Where does the Lindemann–Hinshelwood falloff curve come from, and can I get it without setting d[A*]/dt = 0?

I am modelling the thermal decomposition of a silicon precursor gas A, diluted in nitrogen, in a deposition reactor, and I need its first-order rate coefficient as a function of pressure. The formula I have is k/k∞ = Pr/(1 + Pr), where Pr is a "reduced pressure". It is obtained by setting the time derivative of an energised intermediate A* to zero. That bothers me, because A* has to disappear along with A, so its derivative cannot be zero.

Can someone derive the curve properly, and then derive it again by an argument that does without the steady state? I would also like to know what each argument assumes, and how to find the centre of the falloff from rate data.

Answer

1. Model and notation

A reactant molecule belongs to one of two classes: A, with internal energy below a threshold E₀, or A*, with energy above it. There are three steps:

    A + M → A* + M    (activation, coefficient k₁)
    A* + M → A + M    (deactivation, coefficient k₋₁)
    A* → products    (reaction, coefficient k₂)

The bath M, your nitrogen, is taken to be an ideal gas at fixed temperature T and pressure p, so its number density [M] = p/(k_B T) is constant, with k_B the Boltzmann constant. The mixture is uniform and the reactant is dilute, so that all its collisions are taken to be with M. The products do not react back. Every A* has the same k₂ and the same k₋₁, whatever its energy.

Concentrations are in molecules per cm³, so k₁ and k₋₁ are in cm³/s and k₂ is in s⁻¹. At a given pressure the model contains three positive first-order rates:

    a = k₁[M],    b = k₋₁[M],    c = k₂.

The claim is that the reactant decays with the first-order coefficient

    k_uni = ac/(b + c) = k₁k₂[M]/(k₋₁[M] + k₂),    (1)

provided that the number

    ε = a/(b + c) = k_uni/k₂    (2)

is small compared with 1. Write K = k₁/k₋₁ = a/b for the ratio [A*]/[A] at which activation and deactivation balance. Since ε < a/b = K, the single condition K ≪ 1 makes ε small at every pressure.

2. First derivation: the rate equations and their slow mode

The law of mass action gives

    d[A]/dt = −a[A] + b[A*],    (3)
    d[A*]/dt = a[A] − (b + c)[A*].    (4)

Adding them, the total amount of reactant N = [A] + [A*] obeys

    dN/dt = −c[A*].    (5)

The steady-state argument equates the gain and loss terms in (4). This gives [A*] = a[A]/(b + c) = ε[A], and (5) becomes −dN/dt = cε[A] = k_uni[A], with k_uni as in (1). To justify that step, solve (3) and (4) with the derivative kept.

The equations are linear with constant coefficients, so look for solutions in which both concentrations are proportional to exp(−λt). Substitution gives

    (a − λ)[A] = b[A*],
    (b + c − λ)[A*] = a[A].

A nonzero solution requires (a − λ)(b + c − λ) = ab. With S = a + b + c, this is

    χ(λ) = λ² − Sλ + ac = 0.    (6)

The discriminant is S² − 4ac = (a − c)² + b² + 2b(a + c), which is positive. The two roots are therefore real and distinct, and they are both positive because their sum S and their product ac are positive:

    λ₁ = [S − √(S² − 4ac)]/2,    λ₂ = [S + √(S² − 4ac)]/2.

Let all the molecules start in class A, with concentration N₀. Then N(0) = N₀, and by (5) the initial slope of N is zero. These two conditions fix the amplitudes of the two exponentials:

    N(t)/N₀ = [λ₂ exp(−λ₁t) − λ₁ exp(−λ₂t)]/(λ₂ − λ₁).    (7)

Now locate λ₁. The parabola χ is negative between its roots and positive outside them. Using (b + c)k_uni = ac, and noting from (1) that k_uni < a, we have

    χ(k_uni) = k_uni(k_uni − a) < 0,

so k_uni lies between the roots. At the smaller value ac/S = k_uni/(1 + ε), the last two terms of χ cancel:

    χ(ac/S) = (ac/S)² > 0.

The lower root is thus trapped between these two values:

    k_uni/(1 + ε) < λ₁ < k_uni.    (8)

For the upper root, λ₁ < k_uni < a gives λ₂ = S − λ₁ > b + c. It follows that

    λ₁/λ₂ < k_uni/(b + c) < k_uni/c = ε.    (9)

For ε ≪ 1, the second term of (7) starts out smaller than the first by a factor below ε, and it dies away with a time constant shorter than 1/(b + c). What remains is a single exponential whose decay constant, by (8), differs from k_uni by less than the fraction ε. This establishes (1).

It also answers your objection. In the slow mode A* does disappear along with A, since d[A*]/dt = −λ₁[A*]. Compare that derivative with the loss term (b + c)[A*] in (4): the ratio of their sizes is λ₁/(b + c), which is below ε. "Steady state" means that the derivative is a small difference between two nearly equal terms, and dropping it changes the ratio [A*]/[A] from a/(b + c − λ₁) to a/(b + c).

3. Second derivation: the history of one molecule

This route uses no concentrations and no rate equations. Follow one molecule, starting in class A, and add up the probabilities of everything that can happen to it.

The premise is that in a short interval dt a molecule in A is activated with probability a dt, whatever its past. A molecule in A* is deactivated with probability b dt and reacts with probability c dt, the two events being independent of each other and of the past. For any event with such a constant rate r, divide a time t into m equal intervals. The probability that the event has not yet occurred is the limit of (1 − rt/m)ᵐ for large m, which is exp(−rt). The waiting time therefore has the probability density r exp(−rt).

Step 1: the outcome of one visit to A*.

A visit ends in reaction between t and t + dt if the reaction occurs then and no deactivation has come earlier. The probability of this is c exp(−ct) exp(−bt) dt. Integrating over t gives the probability that a visit ends in reaction:

    q = ∫₀^∞ c exp(−ct) exp(−bt) dt = c/(b + c).    (10)

In the same way, the density for ending in deactivation at time t is b exp(−(b + c)t), with total probability 1 − q. Both densities are constant multiples of (b + c) exp(−(b + c)t). The duration of a visit is thus exponentially distributed with rate b + c, and it is independent of the outcome.

Step 2: the number of visits.

A deactivated molecule is back where it started, with no memory. To react on its nth visit it must be deactivated n − 1 times and then react once, which has the probability

    Pₙ = q(1 − q)ⁿ⁻¹,    n = 1, 2, 3, …    (11)

These probabilities form a geometric series with sum 1, so the molecule reacts eventually. The mean number of visits is Σ nPₙ = 1/q = 1 + b/c.

Step 3: the total time spent in A.

A history with n visits contains n separate waits in A, each with the density a exp(−at). Their sum has the density

    wₙ(t) = aⁿ tⁿ⁻¹ exp(−at)/(n − 1)!.    (12)

For n = 1 this is the density of a single wait. If it holds for n, adding one more independent wait gives

    ∫₀ᵗ wₙ(t′) a exp(−a(t − t′)) dt′ = aⁿ⁺¹ tⁿ exp(−at)/n!,

which is (12) for n + 1, so it holds for all n by induction.

Call the total time spent in A before reaction t_A. The waits in A are independent of the outcomes of the visits, so the density of t_A is (12) averaged with the weights (11):

    w(t) = Σ Pₙ wₙ(t)
         = qa exp(−at) Σ [(1 − q)at]ⁿ⁻¹/(n − 1)!
         = qa exp(−at) exp((1 − q)at)
         = qa exp(−qat).    (13)

The sums run from n = 1 to ∞, and the one in the second line is the exponential series. So t_A is exponentially distributed, with the rate

    qa = ac/(b + c) = k_uni.

This is (1) again, obtained as the rate of activation times the probability that an activation leads to reaction. No small parameter has been used so far.

Step 4: the time spent in A*.

The full lifetime of the molecule is t_A + t*, where t* is the total duration of its visits to A*. By step 1 these durations are exponential with rate b + c and independent of the outcomes. The sum (13) can therefore be repeated with b + c in place of a, and it shows that t* is exponential with rate q(b + c) = k₂. Means add even for correlated quantities, so the mean lifetime is

    τ = 1/k_uni + 1/k₂ = (1 + ε)/k_uni.    (14)

Since the lifetime exceeds t_A, the probability that the molecule is still unreacted at a time t > 0 lies above exp(−k_uni t). The area under a survival curve is the mean lifetime, so by (14) the area between the two curves is 1/k₂. That is the fraction ε of the area under the exponential. In this sense the survival curve tends to exp(−k_uni t) as ε → 0, and a large number of independent molecules decays with the coefficient (1).

The two routes can be compared at any ε. The area under the curve (7) is

    (λ₂/λ₁ − λ₁/λ₂)/(λ₂ − λ₁) = (λ₁ + λ₂)/(λ₁λ₂) = S/(ac) = 1/k_uni + 1/k₂,

which is the mean lifetime (14).

4. The reduced curve and its centre

At low pressure, b ≪ c, nearly every activated molecule reacts and (1) tends to

    k₀ = k₁[M].

In this convention k₀ includes the factor [M] and is a first-order coefficient. At high pressure, b ≫ c, the factor [M] cancels and (1) tends to

    k∞ = k₁k₂/k₋₁ = Kk₂.

Define the reduced pressure as the ratio of the two limiting forms:

    Pr = k₀/k∞ = k₋₁[M]/k₂ = b/c.

Dividing (1) by k∞ = ac/b gives b/(b + c), that is,

    k_uni/k∞ = Pr/(1 + Pr).    (15)

Each route gives this fraction a meaning. In the first it is ε/K, the steady-state ratio [A*]/[A] divided by its equilibrium value, so falloff is the depletion of A* by reaction. In the second it is 1 − q, the probability that a visit ends in deactivation, and Pr = 1/q − 1 is the mean number of deactivations that a molecule undergoes before it reacts.

The centre of the falloff is defined by k_uni = k∞/2. By (15) it lies at Pr = 1, where the two limiting forms cross and deactivation and reaction are equally probable. The bath density there is

    [M]½ = k₂/k₋₁ = k∞/k₁.    (16)

To find it from rate data, take the reciprocal of (1):

    1/k_uni = 1/k∞ + 1/(k₁[M]).    (17)

A plot of 1/k_uni against 1/[M] is a straight line with intercept 1/k∞ and slope 1/k₁, and the slope divided by the intercept is [M]½. The line determines k₁ and the ratio k₂/k₋₁. It cannot separate k₂ from k₋₁, because multiplying both by the same factor leaves (1) unchanged.

Differentiating the logarithm of (15) gives the local order of the reaction in the bath gas:

    d ln k_uni/d ln[M] = 1/(1 + Pr).    (18)

The order falls from 1 at low pressure through 1/2 at the centre to 0 at high pressure. The ratio k_uni/k∞ is 1/10 at Pr = 1/9 and 9/10 at Pr = 9, so this part of the transition spans a factor of 81 in pressure, whatever the three coefficients are.

5. A model precursor in nitrogen

Hinshelwood's expression for K follows from two further premises. The molecule consists of s classical harmonic oscillators, so its density of states is proportional to Eˢ⁻¹. Collisions obey detailed balance, so without reaction they would establish the Boltzmann distribution. With E₀ taken per mole, R the gas constant and u = E₀/(RT), the equilibrium fraction of molecules above threshold is

    f = [1/(s − 1)!] ∫ᵤ^∞ zˢ⁻¹ exp(−z) dz
      = exp(−u) [1 + u + u²/2! + … + uˢ⁻¹/(s − 1)!],    (19)

where the second line comes from repeated integration by parts. The equilibrium ratio of A* to A is then K = f/(1 − f), and k₁ = Kk₋₁.

Take T = 900 K and a model precursor with the assumed parameters s = 6, E₀ = 240 kJ/mol, k₋₁ = 1.0 × 10⁻¹⁰ cm³/s and k₂ = 1.0 × 10⁸ s⁻¹. The results below belong to this model and to no particular gas. Equation (19) and the definitions above give

    u = 32.1
    K = 3.92 × 10⁻⁹
    k₁ = 3.92 × 10⁻¹⁹ cm³/s
    k∞ = 0.392 s⁻¹

By (16) the centre lies at [M]½ = 1.00 × 10¹⁸ cm⁻³, which is a pressure of 12.4 kPa. Equations (15) and (18) give:

    p = 0.1 kPa:  Pr = 0.00805,  k_uni = 0.00313 s⁻¹,  order 0.992
    p = 1 kPa:  Pr = 0.0805,  k_uni = 0.0292 s⁻¹,  order 0.926
    p = 10 kPa:  Pr = 0.805,  k_uni = 0.175 s⁻¹,  order 0.554
    p = 100 kPa:  Pr = 8.05,  k_uni = 0.349 s⁻¹,  order 0.111
    p = 1000 kPa:  Pr = 80.5,  k_uni = 0.387 s⁻¹,  order 0.012

In a reactor at 1 kPa, using k∞ in place of k_uni would overestimate the model's decomposition rate by a factor of 13.4. The relative error of the steady-state step, by (8), is below K = 3.92 × 10⁻⁹ at every pressure. The initial transient has a time constant shorter than 1/k₂ = 10 ns, while the decay time is longer than 1/k∞ = 2.55 s.

The coefficient k_uni of the model precursor at T = 900 K is plotted against the nitrogen pressure on logarithmic axes, together with its two limiting forms. It follows k₀ = k₁[M] at low pressure and levels off towards k∞ = 0.392 s⁻¹ at high pressure, staying below both throughout. The two limiting lines cross at the centre of the falloff, p = 12.4 kPa, where k_uni is half of k∞.

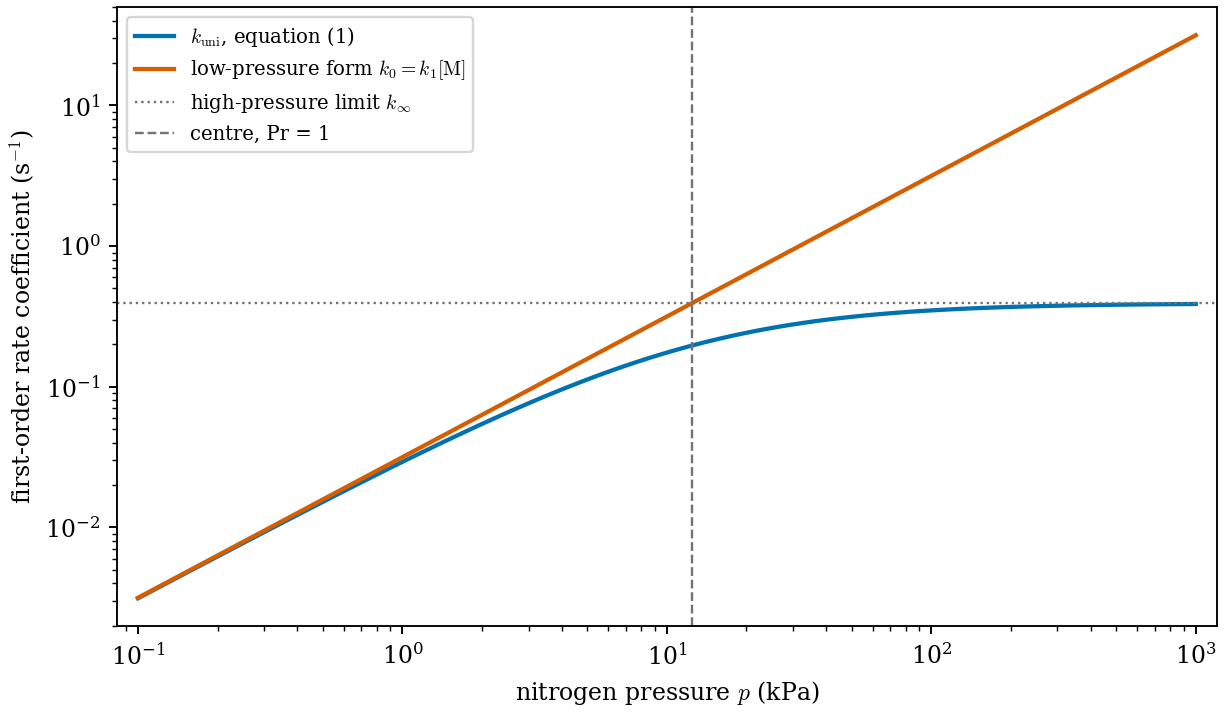

6. What each route assumes

Both routes use the premises of section 1: a uniform bath at fixed temperature and density, a dilute reactant, two classes of molecule, collision rates proportional to [M], and an irreversible reaction with one value of k₂. Their agreement is therefore a check on the reasoning within that model. Neither uses the oscillator formula (19), which serves to supply a value of K.

The first route assumes that the two concentrations describe the state of the gas completely and obey mass action with constant coefficients. To identify k_uni with the decay constant, it needs ε ≪ 1 and times long compared with 1/(b + c). It needs no ordering of b and c, so it covers the whole falloff range. The starting mixture of A and A* sets the amplitudes in (7) but does not enter (6), so the decay constants are independent of how the gas was prepared.

The second route assumes that molecules act independently, that each starts in A, that the waiting times are exponential, and that a deactivation erases all memory of the visit. It makes no assumption that any population is steady. The distribution (13) and the mean lifetime (14) hold for any ε, and the condition ε ≪ 1 enters at the last step, where t_A is put in place of the full lifetime.

The second route also shows which premise fixes the shape of the curve. Keep the collisions as they are, but let the time at which an undisturbed A* would react have an arbitrary density g(t), independent of pressure and drawn afresh at each activation. Then (10) becomes

    q = ∫₀^∞ g(t) exp(−bt) dt.    (20)

Steps 2 and 3 go through unchanged, so t_A is still exponential, with the rate k_uni = qa. But q, as a function of b, is now the Laplace transform of g, and a Laplace transform determines its density uniquely. Requiring q = c/(b + c) at all pressures thus forces g(t) = c exp(−ct). Within this family of models, the curve (15) is equivalent to a purely exponential decay of the undisturbed A*.

For example, let an activation produce, with equal probability, one of two kinds of A* that react at the rates c(1 + δ) and c(1 − δ), with 0 < δ < 1. Equation (20) gives

    q = ½ [c(1 + δ)/(b + c(1 + δ)) + c(1 − δ)/(b + c(1 − δ))].

This tends to 1 for small b and to c/b for large b, so k₀ and k∞ are the same as before. At Pr = 1, where b = c and a = k∞, it gives

    k_uni/k∞ = (2 − δ²)/(4 − δ²),

which is less than 1/2. For an assumed δ = 0.9 the value is 0.373. The two limits k₀ and k∞ therefore do not fix the curve between them by themselves: the form (15), the straight line (17) and the half-rate point (16) rest on the premise of a single k₂.